# Nabarro–Herring creep of a spherical grain

A grain under tension can lengthen without any dislocation moving: atoms leave the boundary facing sideways, diffuse through the lattice and settle on the boundary facing the load. This guide derives the resulting strain rate. At each **Predict** line, write down your answer before reading on.

## 1. Premises and conventions

**Geometry.** The grain is a sphere of radius $R$ and diameter $d=2R$, centred at the origin. The tensile axis is $z$, the polar angle from it is $\theta$, and $\mathbf n$ is the outward unit normal. The second Legendre polynomial is $P_2(\cos\theta)=\tfrac12(3\cos^2\theta-1)$.

**Stress.** Tension is positive. The macroscopic stress is uniaxial, of size $\sigma$ along $z$, and equals the volume average of the stress in the grain. The normal stress on the boundary is $\sigma_{nn}$. Body forces are absent, and the stresses are constant in time, so elastic strain adds nothing to the strain rate.

**Matter.** The crystal is a pure element with atomic volume $\Omega$. Its lattice is rigid apart from the constant elastic strain, and atoms move through it by exchanging places with vacancies. Diffusion along the boundary is left out. The boundary creates and absorbs vacancies freely, so it stays in local equilibrium with the lattice beside it.

**Transport.** Let $M$ be the free-energy change when an atom fills a vacant lattice site. The atomic flux, in atoms per area and time, is

$$\mathbf J=-\frac{D}{\Omega k_BT}\nabla M .$$

Here $D$ is the vacancy site fraction of the stress-free crystal times the vacancy diffusivity. It is taken as uniform and isotropic. The treatment is of first order in stress, and the diffusion field is steady.

**Fit.** The surroundings deform at a uniform, axisymmetric, volume-conserving rate, with tensile component $\dot\varepsilon$. The grain neither separates from them nor overlaps them. The result describes the rate while the grain is still a sphere.

## 2. The potential at the boundary

Add one atom to a patch of boundary of area $a$. The patch moves outward by $\delta$, with $a\delta=\Omega$.

**Predict.** Does a tensile normal stress make this addition easier or harder?

Easier. The surroundings pull on the patch with the outward force $\sigma_{nn}a$, which does the work $\sigma_{nn}a\delta=\sigma_{nn}\Omega$. If adding an atom to the stress-free crystal costs $\mu_0$, the cost under load is $\mu_0-\sigma_{nn}\Omega$. The elastic energy carried by the added atom is of second order in stress and is dropped.

Local equilibrium means that moving an atom from the boundary into an adjacent vacant site changes no free energy. Therefore

$$M\big|_{r=R}=\mu_0-\sigma_{nn}\Omega .$$

## 3. The field inside the grain

In the steady state no atoms accumulate in the lattice, so $\nabla\cdot\mathbf J=0$. Because $D$ is uniform, this becomes Laplace's equation, $\nabla^2M=0$.

Start with a uniform stress in the grain. The traction is then $\sigma\cos\theta\,\hat{\mathbf z}$, and its normal component is

$$\sigma_{nn}=\sigma\cos^2\theta=\frac{\sigma}{3}+\frac{2\sigma}{3}P_2(\cos\theta).$$

To prepare for the second case, write the amplitude of $P_2$ as $B$:

$$\sigma_{nn}=\frac{\sigma}{3}+B\,P_2(\cos\theta),\qquad B=\frac{2\sigma}{3}\ \text{ for uniform stress.}$$

**Predict.** Which polynomial in $x,y,z$ is harmonic and reduces to $P_2$ on the sphere?

The quadratic one. Since $r^2P_2=z^2-\tfrac12(x^2+y^2)$, its Laplacian is $2-1-1=0$. Hence

$$M=\mu_0-\frac{\Omega\sigma}{3}-\Omega B\,\frac{2z^2-x^2-y^2}{2R^2}
=\mu_0-\frac{\Omega\sigma}{3}-\Omega B\left(\frac rR\right)^2P_2(\cos\theta).$$

This satisfies Laplace's equation and the boundary values. A harmonic function in a ball is fixed by its boundary values, so there is no other solution.

## 4. From flux to strain rate

Each arriving atom adds the volume $\Omega$, so the boundary advances relative to the grain's centre at the speed $v_n=\Omega J_r(R)$.

**Predict.** What sign does $v_n$ have at the pole, $\theta=0$, when $B>0$?

Positive. Differentiating the field gives

$$v_n=-\frac{D}{k_BT}\left.\frac{\partial M}{\partial r}\right|_{R}
=\frac{2D\Omega B}{k_BT\,R}\,P_2(\cos\theta).$$

At the pole $P_2=1$, and at the equator $P_2=-\tfrac12$. Matter is lost around the equator and gained at the poles.

Now compare this with the motion of the surroundings. Their velocity field is

$$\mathbf v=\dot\varepsilon\left(-\tfrac12x,\,-\tfrac12y,\,z\right),$$

whose divergence is zero. On the sphere its normal component is

$$\mathbf n\cdot\mathbf v=R\dot\varepsilon\left(\cos^2\theta-\tfrac12\sin^2\theta\right)=R\dot\varepsilon\,P_2(\cos\theta).$$

The two angular dependences agree, so growth by diffusion fits the surroundings at every point of the boundary. Equating the amplitudes gives

$$\boxed{\dot\varepsilon=\frac{2D\Omega B}{k_BT\,R^2}=\frac{8D\Omega B}{k_BT\,d^2}}$$

For uniform stress, $B=2\sigma/3$ and

$$\dot\varepsilon=\alpha\,\frac{D\sigma\Omega}{k_BT\,d^2},\qquad \alpha=\frac{16}{3}.$$

## 5. Letting the boundary slide

Suppose next that the boundary slides freely and carries no shear traction. The traction is then $\mathbf t=\sigma_{nn}\mathbf n$, and the stress in the grain need not be uniform.

**Predict.** The macroscopic stress is still $\sigma$. Must $B$ rise or fall once the shear tractions are gone?

To find out, first settle the form of $\sigma_{nn}$. An axisymmetric harmonic field that is regular at the centre has the expansion

$$M=\sum_{l\ge0}m_l\left(\frac rR\right)^lP_l(\cos\theta),
\qquad
v_n=-\frac{D}{k_BT\,R}\sum_{l\ge1}l\,m_l\,P_l(\cos\theta).$$

The fit condition $v_n=R\dot\varepsilon P_2$ still holds. Legendre polynomials are orthogonal, so each $m_l$ vanishes except $m_0$ and $m_2$. The boundary condition on $M$ then leaves

$$\sigma_{nn}=A+B\,P_2(\cos\theta).$$

Two constants remain, and the average stress determines them. Mechanical equilibrium, $\partial_k\sigma_{ik}=0$, gives $\partial_k(\sigma_{ik}x_j)=\sigma_{ij}$. The divergence theorem then yields

$$\langle\sigma_{ij}\rangle=\frac1V\oint t_i\,x_j\,dS,\qquad V=\frac{4\pi R^3}{3}.$$

Insert $t_i=\sigma_{nn}n_i$ and $x_j=Rn_j$. With an overbar for the average over all directions,

$$\langle\sigma_{ij}\rangle=3\,\overline{\sigma_{nn}n_in_j}.$$

The averages $\overline{\cos^2\theta}=\tfrac13$ and $\overline{\cos^4\theta}=\tfrac15$ give $\overline{P_2\cos^2\theta}=\tfrac{2}{15}$. Since $\overline{P_2}=0$, they also give $\tfrac12\overline{P_2\sin^2\theta}=-\tfrac1{15}$. The conditions on the axial and transverse stress become

$$\langle\sigma_{zz}\rangle=A+\tfrac25B=\sigma,\qquad
\langle\sigma_{xx}\rangle=A-\tfrac15B=0.$$

The condition for $yy$ repeats the one for $xx$, and the off-diagonal averages vanish by symmetry. Subtracting the two equations gives $\tfrac35B=\sigma$, so

$$B=\frac{5\sigma}{3},\qquad A=\frac{\sigma}{3}.$$

The amplitude rises by the factor $5/2$, because normal tractions now carry the whole load. The constant part of $\sigma_{nn}$ is again $\sigma/3$, so the field of section 3 holds with the new $B$. The boxed rate gives

$$\dot\varepsilon=\alpha\,\frac{D\sigma\Omega}{k_BT\,d^2},\qquad \alpha=\frac{40}{3}.$$

The plot below shows the normal stress on the boundary from the pole to the equator for both cases, at the same macroscopic stress $\sigma$. With free sliding it reaches $2\sigma$ at the pole and becomes compressive near the equator, whereas for uniform stress it falls from $\sigma$ to zero. The curves cross at $\sigma/3$, where $P_2=0$ and the boundary neither gains nor loses matter.

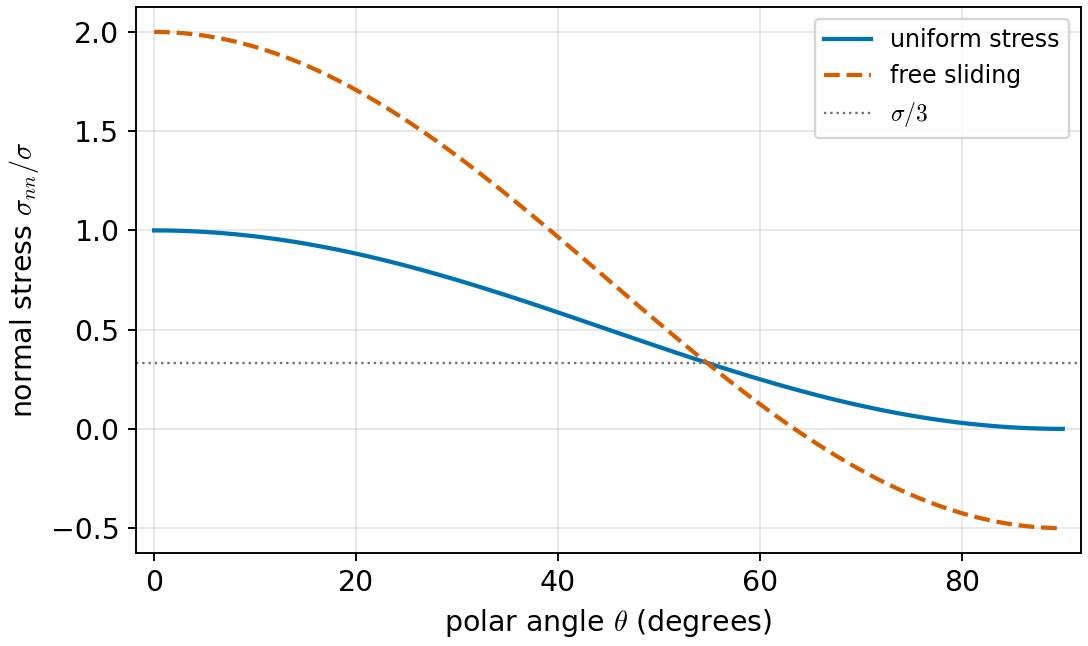

## 6. An independent check: where does the power go?

The surroundings do work on the grain at the rate $\oint\mathbf t\cdot\mathbf v\,dS$. Because $\mathbf v$ is linear in position, the average-stress theorem turns this into $V\langle\sigma_{ij}\rangle\partial_jv_i=\sigma\dot\varepsilon V$.

**Predict.** In which of the two cases does diffusion dissipate all of this power?

Diffusion dissipates

$$\mathcal P_D=-\int\mathbf J\cdot\nabla M\,dV=\frac{D}{\Omega k_BT}\int|\nabla M|^2dV .$$

From the quadratic field,

$$|\nabla M|^2=\frac{\Omega^2B^2}{R^4}\left(x^2+y^2+4z^2\right).$$

Each of $x^2$, $y^2$ and $z^2$ integrates to $VR^2/5$ over the ball, so

$$\mathcal P_D=\frac{6D\Omega B^2V}{5k_BT\,R^2}=\frac{3B}{5}\,\dot\varepsilon V .$$

With free sliding, $3B/5=\sigma$ and diffusion accounts for the full power. With uniform stress, $3B/5=2\sigma/5$, which leaves three fifths of the power to be explained.

Those three fifths are spent on sliding. The tangential traction and the tangential velocity of the surroundings are

$$t_\theta=-\sigma\sin\theta\cos\theta,\qquad
v_\theta=-\tfrac32R\dot\varepsilon\sin\theta\cos\theta .$$

The integral of their product over the sphere is $\tfrac35\sigma\dot\varepsilon V$, which closes the balance. Their ratio does not depend on $\theta$:

$$\frac{t_\theta}{v_\theta}=\frac{2\sigma}{3R\dot\varepsilon}=\frac{k_BT\,R}{2D\Omega}.$$

The last step uses the rate for $\alpha=16/3$. Uniform stress therefore corresponds to a boundary whose shear traction is proportional to the sliding velocity, with this particular coefficient. Free sliding corresponds to a coefficient of zero.

## 7. The equivalent viscosity

The rate is linear in stress, which suggests a Newtonian fluid. To establish the equivalence, the law must hold for every stress state and not just for uniaxial tension.

**Predict.** How can the uniaxial result be extended without solving a new diffusion problem?

By superposition. The equations and boundary conditions are linear, and a sphere with isotropic $D$ has no preferred direction. Let the macroscopic stress have principal values $\sigma_1,\sigma_2,\sigma_3$, and set $K=\alpha D\Omega/(k_BTd^2)$. Each principal stress stretches its own axis at the rate $K\sigma_i$ and shrinks the other two at half that rate. Adding the contributions along axis 1 gives

$$\dot\varepsilon_1=K\left(\sigma_1-\tfrac12\sigma_2-\tfrac12\sigma_3\right)=\tfrac32K\,s_1,
\qquad s_1=\sigma_1-\tfrac13(\sigma_1+\sigma_2+\sigma_3),$$

and likewise for the other axes. An incompressible Newtonian fluid of shear viscosity $\eta$ obeys $s_i=2\eta\dot\varepsilon_i$. The two laws coincide when

$$\boxed{\eta=\frac{1}{3K}=\frac{k_BT\,d^2}{3\alpha D\Omega}}$$

This is $k_BTd^2/(16D\Omega)$ for uniform stress and $k_BTd^2/(40D\Omega)$ for free sliding. In uniaxial tension the law reads $\sigma=3\eta\dot\varepsilon$.

**Predict.** What happens to $\eta$ if $d$ doubles while $T$, $D$ and $\Omega$ stay fixed?

It becomes four times as large. One factor of $d$ comes from the potential gradient, which weakens as the path lengthens. The other comes from dividing the boundary's speed by the grain size to obtain a strain rate.

## 8. Illustration: delta-Fe at 1700 K

Consider a model grain of delta-Fe with diameter 0.1 mm under a tensile stress of 0.5 MPa. The diffusion coefficient is assumed to be $D=$ 10⁻¹¹ m²/s, and the atomic volume is assumed to be $\Omega=$ 0.012 nm³. The results below belong to this model.

First check the size of the load. The ratio $\sigma\Omega/(k_BT)$ is 2.56 × 10⁻⁴, which is below 1/1000, so the work done by the stress per added atom is small compared with $k_BT$.

**Predict.** Which boundary condition gives the lower viscosity?

Free sliding, because it has the larger $\alpha$. The formulas of sections 4, 5 and 7 give:

| Boundary condition | $\alpha$ | $\dot\varepsilon$ (1/s) | $\eta$ (Pa s) |
|---|---|---|---|
| Uniform stress | 16/3 | 1.36 × 10⁻⁶ | 1.22 × 10¹¹ |
| Free sliding | 40/3 | 3.41 × 10⁻⁶ | 4.89 × 10¹⁰ |

At the poles the boundary advances relative to the grain's centre at $R\dot\varepsilon$. This is 0.0682 nm/s for uniform stress and 0.170 nm/s for free sliding.